# Capacitance step and conductance peak of a junction with one trap level: why is the peak not at $\omega=e_p$?

**Question.** I have an n⁺–p junction whose p side is silicon doped with boron (density $N$) and a smaller density $N_T$ of indium acceptors. When the measuring frequency is raised, the indium stops following and the capacitance drops from $C_\mathrm{lf}$ to $C_\mathrm{hf}$. How large is the step, and what are the capacitance and conductance in between? I expected $G/\omega$ to peak where $\omega$ equals the hole emission rate $e_p$. Is that right?

---

**Answer.** The step is

$$\frac{\Delta C}{C_\mathrm{hf}}=\frac{N_T\lambda}{NW+N_T(W-\lambda)},$$

where $W$ is the depletion width and $\lambda$ is the distance from the depletion edge back to the plane where the indium level crosses the Fermi level. For $N_T\ll N$, the peak of $G/\omega$ lies at $\omega=$ 1.98 $e_p$, because an indium atom in the crossing region relaxes by capture as well as by emission. The derivation follows.

## Premises and conventions

1. **Geometry.** The coordinate $x$ runs from the junction at $x=0$ into the p side, and the depletion region ends at $x=W$. The whole potential drop lies in the p side, whose permittivity is $\varepsilon$. Capacitance and conductance are per unit area until the illustration.
2. **Depletion approximation.** All boron is ionised. The charge of free holes is dropped for $x<W$, and the material is neutral for $x>W$, with hole density $N$.
3. **Trap.** Indium is modelled as one acceptor level with two charge states: neutral when it holds a hole, negative when it does not. The fraction holding a hole is $h$. The level exchanges holes with the valence band and no electrons with the conduction band. Its emission rate $e_p$ and capture coefficient $c_p$ do not depend on position, field or bias.
4. **Free holes.** They are nondegenerate and stay in equilibrium with the neutral bulk during the signal. With $\psi(x)\ge 0$ the electrostatic potential relative to the bulk, $p=N\,e^{-q\psi/k_BT}$. No conduction current passes $x=0$, and there is no series resistance.
5. **Complete crossing.** In the bulk $c_pN\gg e_p$, so that $h\approx1$ there. At the junction $\psi$ exceeds its value at the crossing by many $k_BT/q$, so that $h\approx0$ there.
6. **Signal.** The modulation is small and varies as $e^{i\omega t}$. The admittance is $Y=G+i\omega C'$, hence $Y/(i\omega)=C'-iG/\omega$.

Sections 1 and 2 treat the occupancy as a sharp step in space and allow any ratio $N_T/N$. Sections 3 to 5 resolve the step and work to first order in $N_T/N$.

## 1. Where the level crosses

The occupancy obeys

$$\frac{dh}{dt}=c_p\,p\,(1-h)-e_p\,h .$$

In the steady state

$$h=\frac{c_pp}{c_pp+e_p},$$

so half of the indium atoms hold a hole where $c_pp=e_p$. Inserting $p=Ne^{-q\psi/k_BT}$ gives the potential at that plane:

$$\psi_T=\frac{k_BT}{q}\ln\frac{c_pN}{e_p}.$$

If the trap level $E_T$ is defined as the Fermi energy at which $h=\tfrac12$, any degeneracy factor is contained in $E_T$, and $q\psi_T=E_T-E_F$ with $E_F$ taken in the bulk at the same band-edge reference.

Between the crossing plane and the depletion edge, indium holds its hole and is neutral. The charge density there is $-qN$, and Poisson's equation reads $\psi''=qN/\varepsilon$ with $\psi(W)=\psi'(W)=0$. Its solution is

$$\psi(x)=\frac{qN}{2\varepsilon}(W-x)^2 .$$

Setting $\psi=\psi_T$ at $x=W-\lambda$ yields

$$\lambda=\sqrt{\frac{2\varepsilon\psi_T}{qN}} .$$

No bias appears in this expression. When the bias changes slowly, the crossing plane therefore moves by the same distance as the depletion edge.

## 2. The capacitance step

For $0<x<W-\lambda$, both boron and indium are negative. The magnitude of the charge per area is

$$Q=q\left[NW+N_T(W-\lambda)\right].$$

Integrating Poisson's equation twice from the edge gives $\psi(0)=\varepsilon^{-1}\int_0^W x\,|\rho|\,dx$, so the total band bending is

$$\psi_0=\frac{q}{2\varepsilon}\left[NW^2+N_T(W-\lambda)^2\right].$$

**Low frequency.** The indium stays in its steady state, and $\lambda$ is constant. Differentiating with respect to $W$,

$$dQ=q(N+N_T)\,dW,\qquad d\psi_0=\frac q\varepsilon\left[NW+N_T(W-\lambda)\right]dW,$$

and therefore

$$C_\mathrm{lf}=\frac{dQ}{d\psi_0}=\frac{\varepsilon(N+N_T)}{NW+N_T(W-\lambda)} .$$

**High frequency.** The indium charge is frozen. The added charge is $qN\,dW$ at $x=W$, which changes the band bending by $qNW\,dW/\varepsilon$. Hence $C_\mathrm{hf}=\varepsilon/W$.

Both capacitances belong to the same steady bias and the same $W$. Their relative difference is

$$\frac{C_\mathrm{lf}-C_\mathrm{hf}}{C_\mathrm{hf}}=\frac{(N+N_T)W-NW-N_T(W-\lambda)}{NW+N_T(W-\lambda)}=\frac{N_T\lambda}{NW+N_T(W-\lambda)} .$$

The step vanishes for $\lambda=0$: trap charge that responds at the depletion edge itself has the same lever arm as the boron charge and leaves $C=\varepsilon/W$.

## 3. How fast one slice of the crossing region responds

Let the potential at a fixed $x$ change by $\delta\psi$. Premise 4 gives $\delta p=-p\,q\,\delta\psi/k_BT$. Linearising the rate equation about the steady state,

$$i\omega\,\delta h=-c_pp(1-h)\frac{q\,\delta\psi}{k_BT}-(c_pp+e_p)\,\delta h .$$

The steady state supplies two substitutions. First, $1-h=e_p/(c_pp+e_p)$, so the relaxation rate is

$$c_pp+e_p=\frac{e_p}{1-h}.$$

Second, $c_pp(1-h)=e_ph$. Solving for $\delta h$ and multiplying numerator and denominator by $(1-h)/e_p$,

$$\delta h=-\frac{h(1-h)}{1+i\omega(1-h)/e_p}\,\frac{q\,\delta\psi}{k_BT}.$$

Differentiating the steady-state occupancy with respect to $\psi$ gives $dh/d\psi=-(q/k_BT)\,h(1-h)$. Thus

$$\delta h=\frac{dh}{d\psi}\,\frac{\delta\psi}{1+i\omega(1-h)/e_p}.$$

The relaxation rate is $2e_p$ where $h=\tfrac12$. It falls towards $e_p$ on the junction side, where $h\to0$, and grows towards the bulk, where $h\to1$ and capture is fast.

## 4. Summing the slices

Now take $N_T\ll N$. Every trap contribution to $Q$ and $\psi_0$ already carries a factor $N_T$, so the potential inside it may be taken at zeroth order:

$$\psi=\frac{qN}{2\varepsilon}(W-x)^2\quad\text{for } 0<x<W.$$

Moving the edge by $\delta W$ changes this potential by

$$\delta\psi=\frac{\partial\psi}{\partial W}\delta W=-\frac{d\psi}{dx}\,\delta W .$$

Inserted into the result of Section 3, this turns the derivative with respect to $\psi$ into one with respect to $x$:

$$-\delta h=\frac{dh}{dx}\,\frac{\delta W}{1+i\omega(1-h)/e_p}.$$

The local field has cancelled, so no assumption of a uniform field in the crossing region is needed.

A lost hole adds one negative charge. The changes of charge and band bending are

$$\delta Q=q\left[N\,\delta W+N_TJ\right],\qquad \delta\psi_0=\frac q\varepsilon\left[NW\,\delta W+N_TM\right],$$

with

$$J=\int_0^W(-\delta h)\,dx,\qquad M=\int_0^Wx\,(-\delta h)\,dx .$$

Expanding the ratio $C(\omega)=\delta Q/\delta\psi_0$ to first order in $N_T$,

$$\frac{C(\omega)}{C_\mathrm{hf}}=1+\frac{N_T}{N\,\delta W}\left(J-\frac MW\right)=1+\frac{N_T}{NW}\int_0^W\frac{(W-x)\,(dh/dx)}{1+i\omega(1-h)/e_p}\,dx .$$

The denominator in the integral has modulus at least 1, and $W-x\le W$. The first-order term is therefore no larger in modulus than $N_T/N$.

Use $g=1-h$ as the variable. By premise 5, $g$ runs from 1 at the junction to 0 at the depletion edge, and $(dh/dx)\,dx=-dg$. With $z=\omega/e_p$,

$$\frac{C(\omega)}{C_\mathrm{hf}}=1+\frac{N_T}{NW}\int_0^1\frac{W-x(g)}{1+izg}\,dg .$$

One further premise closes the integral: the crossing region is narrow compared with $\lambda$. Since $\psi\propto(W-x)^2$, a change of $k_BT/q$ in $\psi$ changes $W-x$ by the fraction $k_BT/(2q\psi_T)$ to first order, so the condition is $k_BT\ll 2q\psi_T$. Then $W-x$ may be replaced by $\lambda$, and

$$\frac{C(\omega)-C_\mathrm{hf}}{C_\mathrm{hf}}=\frac{N_T\lambda}{NW}\,H(z),\qquad H(z)=\int_0^1\frac{dg}{1+izg}=\frac{\ln(1+iz)}{iz},$$

with the principal branch of the logarithm.

For $z\to0$, $H\to1$, and the result equals the step of Section 2 to first order in $N_T/N$. For $z\to\infty$, $H\to0$, and the capacitance is $C_\mathrm{hf}$.

## 5. Capacitance, conductance and the peak

Writing $\ln(1+iz)=\tfrac12\ln(1+z^2)+i\arctan z$ and dividing by $iz$,

$$H(z)=\frac{\arctan z}{z}-i\,\frac{\ln(1+z^2)}{2z}.$$

Comparison with $Y/(i\omega)=C'-iG/\omega$ gives

$$C'(\omega)=C_\mathrm{hf}\left[1+\frac{N_T\lambda}{NW}\,\frac{\arctan(\omega/e_p)}{\omega/e_p}\right],$$

$$\boxed{\;\frac{G}{\omega}=C_\mathrm{hf}\,\frac{N_T\lambda}{NW}\,\frac{\ln(1+\omega^2/e_p^2)}{2\omega/e_p}\;}$$

The conductance is positive, as required of a passive junction.

To locate the maximum, differentiate $\ln(1+z^2)/(2z)$. With $u=z^2$, the derivative has the sign of

$$D(u)=\frac{2u}{1+u}-\ln(1+u),\qquad D'(u)=\frac{1-u}{(1+u)^2}.$$

$D$ starts at zero, rises until $u=1$, and then decreases to $-\infty$. It has one positive zero, where it changes from positive to negative, so $G/\omega$ has a single maximum. The zero lies at

$z_p=\omega_p/e_p=$ 1.980, where the loss function $\ln(1+z^2)/(2z)$ equals 0.402.

This answers the last part of the question. Setting $e_p=\omega_p$ would overestimate the emission rate by the factor $z_p$.

Giving every indium atom the rate $2e_p$ of the plane $h=\tfrac12$ would replace $H$ by $1/(1+iz/2)$. Its loss part, $(z/2)/(1+z^2/4)$, peaks at $z=2$ with height $\tfrac12$. The spread of rates thus lowers the peak from $\tfrac12$ to 0.402 and moves it slightly below $2e_p$.

The loss part of $H$, to which $G/\omega$ is proportional, is plotted against $\omega/e_p$ for the spread of rates and for the single rate $2e_p$. With the spread, the curve is still rising at $\omega=e_p$ and reaches its maximum at $\omega_p=$ 1.98 $e_p$. Beyond the peak it falls more slowly than the single-rate curve and ends above it.

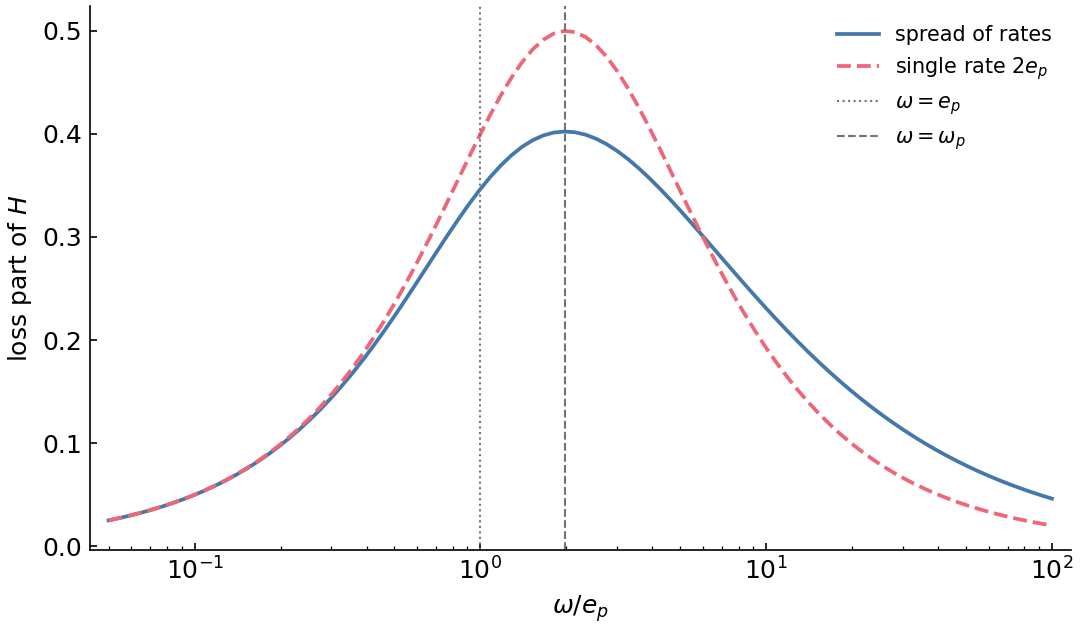

## 6. Illustration: indium in boron-doped silicon

Take a junction of area 0.01 cm² at 100 K with

- boron density $N=$ 10¹⁵ cm⁻³,
- indium density $N_T=$ 2 × 10¹³ cm⁻³,
- total band bending $\psi_0=$ 5 V.

The static dielectric constant of silicon is 11.7 (300 K, compiled by the Ioffe Institute), and the model assumes the same value at 100 K. For the indium level, the model uses an assumed emission rate $e_p=$ 10⁴ s⁻¹ and an assumed capture coefficient $c_p=$ 10⁻⁷ cm³/s. The results below belong to this model.

**Crossing plane.** The logarithm is $\ln(c_pN/e_p)=$ 9.21, which gives $\psi_T=$ 0.0794 V and $\lambda=$ 320 nm. In the bulk, the fraction of indium without a hole is 1.00 × 10⁻⁴, in line with premise 5. At the junction, the potential exceeds $\psi_T$ by more than 100 $k_BT/q$.

**Depletion width.** Solving the expression for $\psi_0$ in Section 2 for $W$ gives

$$W=\frac{N_T\lambda+\sqrt{2\varepsilon\psi_0(N+N_T)/q-NN_T\lambda^2}}{N+N_T},$$

which is 2524 nm here.

**Capacitance step.** The high-frequency capacitance is $\varepsilon A/W=$ 41.0 pF. The relative step from Section 2 is 0.250 percent, or 0.102 pF. The first-order expression $N_T\lambda/(NW)$ gives 0.254 percent.

**Conductance peak.** The maximum of $G/\omega$ lies at $\omega_p=z_pe_p=$ 1.98 × 10⁴ s⁻¹, that is, at a frequency $\omega_p/2\pi=$ 3150 Hz. For the whole area, its height is 0.0419 pF, and the conductance at that frequency is 0.830 nA/V.

**Check of the narrow-crossing premise.** Keeping the lever arm $(W-x)/\lambda$ inside the integral of Section 4 and integrating numerically at $z=z_p$ gives a loss function of 0.409, against 0.402 from the closed form. The two agree within 5 percent, so for these parameters replacing $W-x$ by $\lambda$ changes the loss at $\omega_p$ by less than that.